\section{Residual convergence of F12 energies and cusp mismatch}

\subsection{Premises and conventions}

Consider the singlet ground state of a two-electron atom with a fixed point nucleus of charge $Z$ and the nonrelativistic Coulomb Hamiltonian. Lengths are measured in units of $a_0/Z$ and energies in units of $Z^2E_{\mathrm h}$. The Hamiltonian is then $H=H_0+Z^{-1}V$ with
\begin{equation}
H_0=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2-\frac1{r_i}\right),\qquad V=\frac1{r_{12}} .
\label{ham}
\end{equation}
The unperturbed state is $\phi_0=\pi^{-1}e^{-r_1-r_2}$, with $E_0=-1$. The energy in these units is $E_0+E_1Z^{-1}+E_2Z^{-2}+\dots$. Multiplication by $Z^2E_{\mathrm h}$ turns the third term into $E_2E_{\mathrm h}$, so the second-order energy in hartree is the same for every $Z$.

The first-order function $\psi_1$ obeys
\begin{equation}
(H_0-E_0)\psi_1=(E_1-V)\phi_0 .
\label{first}
\end{equation}
It is approximated by a linear $r_{12}$ term and a partial-wave expansion,
\begin{equation}
\psi=c\,r_{12}\phi_0+\sum_{l=0}^{L}\chi_l(r_1,r_2)P_l(\cos\theta),
\label{trial}
\end{equation}
where $\theta$ is the angle between $\mathbf r_1$ and $\mathbf r_2$. The number $c$ is the slope of the geminal at coalescence. Three further premises are used:
\begin{enumerate}
\item The radial functions $\chi_l$ with $l\le L$ are unrestricted, so the orbital basis is saturated up to $L$.
\item All integrals over the $r_{12}$ term are exact.
\item The expansions in inverse powers of $l+\tfrac12$ introduced below may be integrated and summed term by term.
\end{enumerate}
The abbreviations $N=L+1$, $\lambda=l+\tfrac12$ and $\delta=1-2c$ are used throughout. The number $\delta$ is called the cusp mismatch.

\subsection{The error as a sum over omitted partial waves}

The second-order energy of a trial function is the Hylleraas functional
\begin{equation}
J[\psi]=\langle\psi|H_0-E_0|\psi\rangle+2\langle\psi|V-E_1|\phi_0\rangle .
\label{hyl}
\end{equation}
Equation \eqref{first} replaces $(V-E_1)\phi_0$ by $-(H_0-E_0)\psi_1$. Completing the square then gives
\begin{equation}
J[\psi]=E_2+\langle\psi-\psi_1|H_0-E_0|\psi-\psi_1\rangle .
\label{square}
\end{equation}

Define $\eta=\psi_1-c\,r_{12}\phi_0$ and expand it as $\eta=\sum_l\eta_lP_l(\cos\theta)$. The operator $H_0$ commutes with the squared angular momentum of each electron, so it does not couple different $l$. For $l\le L$ the choice $\chi_l=\eta_l$ removes the error completely. For $l>L$ nothing in \eqref{trial} can compensate $\eta_l$. On these components both electrons have $l\ge1$, hence $H_0\ge-\tfrac14$ and $H_0-E_0\ge\tfrac34$. The minimum of $J$ over the $\chi_l$ therefore lies above $E_2$ by
\begin{equation}
\varepsilon_L=\sum_{l>L}e_l,\qquad e_l=\langle\eta_lP_l|f_lP_l\rangle,\qquad f=(H_0-E_0)\eta .
\label{error}
\end{equation}

\subsection{The source left by the linear term}

Since $(H_0-E_0)\phi_0=0$, the action of $H_0-E_0$ on $r_{12}\phi_0$ comes from the kinetic energy alone. With $\nabla_i^2r_{12}=2/r_{12}$ for each electron and $\hat{\mathbf r}_{12}=(\mathbf r_1-\mathbf r_2)/r_{12}$,
\begin{equation}
(H_0-E_0)r_{12}\phi_0=-\frac{2}{r_{12}}\phi_0-\hat{\mathbf r}_{12}\cdot(\nabla_1-\nabla_2)\phi_0 .
\label{comm}
\end{equation}
The gradients are $\nabla_i\phi_0=-\hat{\mathbf r}_i\phi_0$. The scalar product that arises is
\begin{equation}
(\mathbf r_1-\mathbf r_2)\cdot(\hat{\mathbf r}_1-\hat{\mathbf r}_2)=(r_1+r_2)(1-\cos\theta).
\label{dot}
\end{equation}
Subtracting $c$ times \eqref{comm} from \eqref{first} yields
\begin{equation}
f=\left[E_1-\frac{1-2c}{r_{12}}-c\,\frac{(r_1+r_2)(1-\cos\theta)}{r_{12}}\right]\phi_0 .
\label{source}
\end{equation}
The constant $E_1$ contributes to $l=0$ only and drops out of $e_l$ for $l>L$. For those $l$ the source has the form $f=\delta f^{a}+(1-\delta)f^{b}$ with
\begin{equation}
f^{a}=-\frac{\phi_0}{r_{12}},\qquad f^{b}=-\frac{(r_1+r_2)(1-\cos\theta)}{2r_{12}}\,\phi_0 .
\label{parts}
\end{equation}
Because $e_l$ is quadratic in $f$, it splits as
\begin{equation}
e_l=\delta^2e_l^{aa}+2\delta(1-\delta)e_l^{ab}+(1-\delta)^2e_l^{bb}.
\label{quadratic}
\end{equation}
At $c=\tfrac12$ the Coulomb singularity is cancelled and $e_l^{bb}$ alone remains. The three coefficients are now found for large $l$.

\subsection{Partial waves in logarithmic coordinates}

Introduce $\rho$ and $\tau$ by $r_1=\rho e^{\tau}$ and $r_2=\rho e^{-\tau}$, and set $s=2\lambda\tau$. The Legendre expansion of the Coulomb interaction has components $r_<^l/r_>^{l+1}$, where $r_<$ and $r_>$ are the smaller and the larger of $r_1$ and $r_2$. In the new variables
\begin{equation}
\left(\frac1{r_{12}}\right)_l=\frac{e^{-|s|}}{\rho}.
\label{coul}
\end{equation}
Multiplication by $\cos\theta$ is carried out with the recurrence relation of the Legendre polynomials. It feeds $P_l$ from $P_{l-1}$ with weight $l/(2l-1)$ and from $P_{l+1}$ with weight $(l+1)/(2l+3)$. Therefore
\begin{equation}
\left(\frac{1-\cos\theta}{r_{12}}\right)_l=\frac{e^{-|s|}}{\rho}
\left[1-\frac{\lambda-\frac12}{2\lambda-2}\,e^{|s|/\lambda}-\frac{\lambda+\frac12}{2\lambda+2}\,e^{-|s|/\lambda}\right].
\label{one}
\end{equation}
The two fractions equal $\tfrac12+\tfrac14(\lambda-1)^{-1}$ and $\tfrac12-\tfrac14(\lambda+1)^{-1}$. The halves combine with the leading 1 to $1-\cosh(s/\lambda)$, which is $-s^2/(2\lambda^2)$ to lowest order. The remaining two terms give $-(1+|s|)/(2\lambda^2)$ to lowest order. The bracket is unchanged when $\lambda$ is replaced by $-\lambda$ at fixed $s$, so it contains even powers of $1/\lambda$ only:
\begin{equation}
\left[\;\dots\;\right]=-\frac{1+|s|+s^2}{2\lambda^2}+O(\lambda^{-4}).
\label{bracket}
\end{equation}

With $r_1+r_2=2\rho\cosh\tau$, the components of the two sources, multiplied by $\rho$, are
\begin{equation}
\rho f_l^{a}=-e^{-|s|}\phi_0,\qquad
\rho f_l^{b}=\frac{\rho}{2\lambda^2}\,q(s)\,\phi_0\left[1+O(\lambda^{-2})\right],
\label{comp}
\end{equation}
where $q(s)=(1+|s|+s^2)e^{-|s|}$. The linear term with the correct slope has thus lowered the source by two powers of $\lambda$.

\subsection{The operator at large angular momentum}

Write $\eta_l=y_l/\rho$ and $D_i=r_i\,\partial/\partial r_i$. The radial Laplacian is $r_i^{-2}(D_i^2+D_i)$. Since $D_i\rho^{-1}=-\tfrac12\rho^{-1}$, passing from $\eta_l$ to $y_l$ replaces $D_i$ by $D_i-\tfrac12$, and $D_i^2+D_i$ becomes $D_i^2-\tfrac14$. The centrifugal term adds $l(l+1)$, and $l(l+1)+\tfrac14=\lambda^2$. The kinetic operator $T_l$ for partial wave $l$ consequently satisfies
\begin{equation}
\rho\,T_l\,\frac{y_l}{\rho}=\sum_{i=1}^{2}\frac{\lambda^2-D_i^2}{2r_i^2}\,y_l .
\label{kin}
\end{equation}
The definitions of $\rho$ and $\tau$ give $D_1=\tfrac12(D_\rho+\partial_\tau)$ and $D_2=\tfrac12(D_\rho-\partial_\tau)$, with $D_\rho=\rho\,\partial/\partial\rho$. Insertion into \eqref{kin} leads to
\begin{equation}
\rho\,T_l\,\frac{y_l}{\rho}=\frac1{\rho^2}\left[\cosh2\tau\left(\lambda^2-\tfrac14D_\rho^2-\tfrac14\partial_\tau^2\right)+\tfrac12\sinh2\tau\,D_\rho\partial_\tau\right]y_l .
\label{log}
\end{equation}

In the variable $s$ one has $\partial_\tau=2\lambda\partial_s$ and $2\tau=s/\lambda$. The terms of order $\lambda^2$ in \eqref{log} are $\lambda^2\rho^{-2}(1-\partial_s^2)$. All other kinetic terms are of order $\lambda^0$ or lower. The same holds for the potential and the energy shift, which together are $1-2\rho^{-1}\cosh\tau$. Every term is even in $\lambda$ at fixed $s$. The equation $(H_0-E_0)\eta=f$ therefore becomes
\begin{equation}
\frac{\lambda^2}{\rho^2}\left(1-\partial_s^2\right)y_l=\rho f_l ,
\label{ode}
\end{equation}
with corrections of relative order $\lambda^{-2}$.

Exchange symmetry makes $y_l$ even in $s$. The source is continuous at $s=0$, so $y_l$ has a continuous first derivative there, and this derivative must vanish. Together with decay at large $|s|$ this fixes the solutions
\begin{equation}
y_l^{a}=-\frac{\rho^2}{\lambda^2}\,w(s)\phi_0,\qquad
y_l^{b}=\frac{\rho^3}{2\lambda^4}\,v(s)\phi_0,
\label{sol}
\end{equation}
\begin{equation}
w=\tfrac12(1+|s|)e^{-|s|},\qquad
v=\left(1+|s|+\tfrac12s^2+\tfrac16|s|^3\right)e^{-|s|}.
\label{wv}
\end{equation}
For $s>0$ and a polynomial $p$, the operator $1-\partial_s^2$ turns $p\,e^{-s}$ into $(2p'-p'')e^{-s}$. With the polynomials of \eqref{wv} the results are $e^{-s}$ and $q(s)$. Both functions have zero slope at $s=0$. Here $\phi_0$ may be treated as independent of $s$ at leading order, because $\phi_0=\pi^{-1}e^{-2\rho\cosh\tau}$ and $\cosh\tau=1+O(\lambda^{-2})$.

\subsection{Energy increments}

The angular integration in $e_l$ gives $8\pi^2\cdot2/(2l+1)=8\pi^2/\lambda$. The radial volume element is $r_1^2r_2^2\,dr_1dr_2=2\rho^5d\rho\,d\tau=\lambda^{-1}\rho^5d\rho\,ds$. With $\eta_lf_l=y_l(\rho f_l)/\rho^2$ the increment becomes
\begin{equation}
e_l=\frac{8\pi^2}{\lambda^2}\int_0^\infty d\rho\,\rho^3\int_{-\infty}^{\infty}ds\;y_l\,(\rho f_l).
\label{inc}
\end{equation}
At leading order $\phi_0^2=\pi^{-2}e^{-4\rho}$, and the integrals over $\rho$ are $\int_0^\infty\rho^ne^{-4\rho}d\rho=n!/4^{n+1}$. The integrals over $s$ are
\begin{equation}
\int e^{-|s|}w\,ds=\frac34,\qquad \int e^{-|s|}v\,ds=\frac{15}{8},\qquad \int q\,v\,ds=\frac{49}{8}.
\label{sint}
\end{equation}
Substituting \eqref{comp} and \eqref{sol} into \eqref{inc} gives
\begin{equation}
e_l^{aa}=\frac{a_4}{\lambda^4},\qquad e_l^{ab}=-\frac{a_6}{\lambda^6},\qquad e_l^{bb}=\frac{a_8}{\lambda^8},
\label{powers}
\end{equation}
each with corrections of relative order $\lambda^{-2}$. The coefficients are
\begin{align}
a_4&=8\cdot\frac{5!}{4^6}\cdot\frac34=0.1758,\nonumber\\
a_6&=4\cdot\frac{6!}{4^7}\cdot\frac{15}{8}=0.3296,\nonumber\\
a_8&=2\cdot\frac{7!}{4^8}\cdot\frac{49}{8}=0.9421.
\label{coef}
\end{align}
The mixed term is negative because $f^{a}$ and $f^{b}$ have opposite signs at leading order.

\subsection{The residual convergence law}

It remains to sum over $l>L$. Taylor expansion about the midpoint of a unit interval gives
\begin{equation}
\int_{\lambda-1/2}^{\lambda+1/2}x^{-n}dx=\lambda^{-n}\left[1+O(\lambda^{-2})\right].
\label{mid}
\end{equation}
The intervals belonging to $l=L+1,L+2,\dots$ join without gaps and start at $x=L+1=N$. Hence
\begin{equation}
\sum_{l>L}\left(l+\tfrac12\right)^{-n}=\frac{N^{1-n}}{n-1}\left[1+O(N^{-2})\right].
\label{tail}
\end{equation}
For a fixed slope $c\ne\tfrac12$, equations \eqref{quadratic}, \eqref{powers} and \eqref{tail} give
\begin{equation}
\varepsilon_L=(1-2c)^2\,\frac{A}{(L+1)^{3}}+O\!\left((L+1)^{-5}\right),\qquad A=\frac{a_4}{3}.
\label{cubic}
\end{equation}
The term without a geminal has $c=0$, so $A$ is the coefficient of the conventional expansion. A fixed mismatch changes the prefactor and leaves the cubic power in place. At $c=\tfrac12$ the first two terms of \eqref{quadratic} vanish identically, and
\begin{equation}
\varepsilon_L=\frac{B}{(L+1)^{7}}+O\!\left((L+1)^{-9}\right),\qquad B=\frac{a_8}{7}.
\label{seventh}
\end{equation}

The seventh power also survives a mismatch that shrinks with the basis. Let $\delta=\kappa N^{-2}$ with $\kappa$ fixed. All three terms of \eqref{quadratic} then contribute at the same order:
\begin{equation}
\varepsilon_L=\left(\frac{a_4}{3}\,\kappa^2-\frac{2a_6}{5}\,\kappa+\frac{a_8}{7}\right)N^{-7}+O(N^{-9}).
\label{scaled}
\end{equation}
If $c$ is optimised with the Hylleraas functional for each $L$, the leading term is smallest at $\kappa=3a_6/(5a_4)=\tfrac98$. The optimised slope is therefore
\begin{equation}
c=\frac12-\frac{9}{16(L+1)^2}+O\!\left((L+1)^{-4}\right).
\label{opt}
\end{equation}
The coefficient of $N^{-7}$ falls from $B=0.1346$ to $0.06042$, and the power is unchanged.

$N=L+1$ is the horizontal axis of the figure, which shows the error obtained by summing the leading terms \eqref{powers} of all three parts of \eqref{quadratic}, with the mismatch held fixed at $\delta=1$, 0.1, 0.01 and 0. On the logarithmic scales the curves for $\delta=1$ and $\delta=0$ are straight lines with the cubic and the seventh power. The curve for $\delta=0.01$ first stays close to the seventh-power line, dips below it and then bends towards the cubic slope, while for $\delta=0.1$ this change comes at smaller $N$.

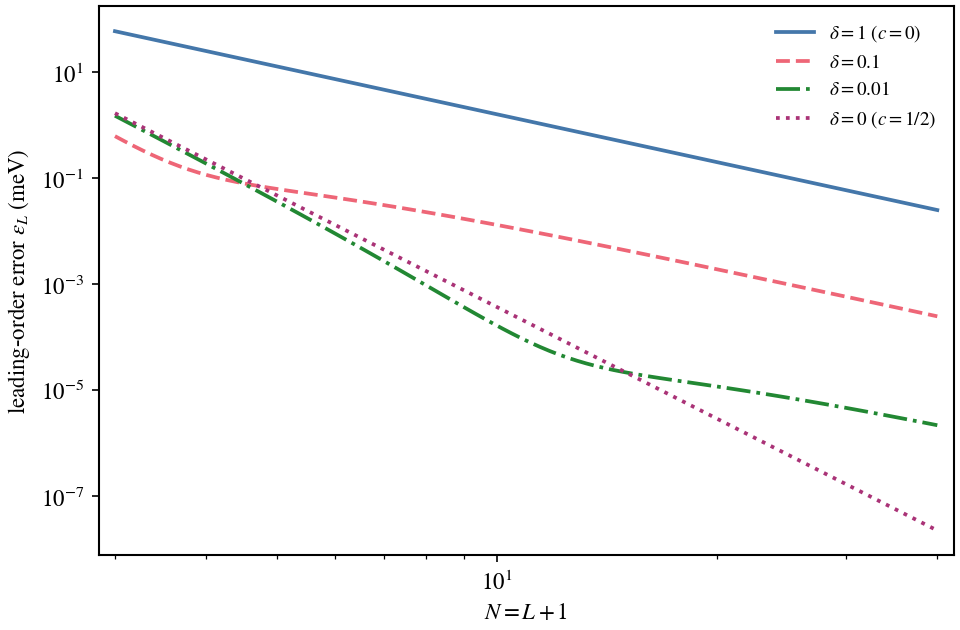

\subsection{Two-point extrapolation}

Let the error obey $\varepsilon=KN^{-p}$ with the same $K$ for two basis sets $N_1<N_2$, and let $E(N)$ denote the corresponding second-order energies. Elimination of $K$ gives
\begin{equation}
E_2=E(N_1)+F_p\left[E(N_2)-E(N_1)\right],\qquad F_p=\frac{1}{1-(N_1/N_2)^p}.
\label{extra}
\end{equation}
By \eqref{cubic} and \eqref{seventh}, the leading error has $p=3$ for fixed $c\ne\tfrac12$ and $p=7$ for $c=\tfrac12$.

\subsection{Numerical illustration}

Take the second-order energy of the $1/Z$ expansion with model basis sets T and Q that are saturated up to $L=2$ and $L=3$. Then $N_1=3$ and $N_2=4$, and \eqref{extra} gives
\begin{equation}
F_3=1.730,\qquad F_7=1.154.
\label{factors}
\end{equation}

The leading terms of \eqref{cubic} and \eqref{seventh}, converted with $E_{\mathrm h}$, are as follows.
\begin{center}
\begin{tabular}{lcc}
slope & T error (meV) & Q error (meV)\\
$c=0$ & 59.1 & 24.9\\
$c=\tfrac12$ & 1.67 & 0.224
\end{tabular}
\end{center}

For these leading terms the matching factor removes the error in each row. If the cubic factor $F_3$ is applied to the row $c=\tfrac12$, the remaining error is
\begin{equation}
\frac{B}{3^7}-F_3\left(\frac{B}{3^7}-\frac{B}{4^7}\right),
\label{wrong}
\end{equation}
which places the estimate 0.835 meV below the limit. This deviation is 3.74 times the Q error that the extrapolation was meant to remove. If $F_7$ is applied to the row $c=0$, the estimate stays 19.7 meV above the limit. The factor must therefore follow the slope of the geminal: $F_7$ for $c=\tfrac12$ and $F_3$ for the expansion without an $r_{12}$ term.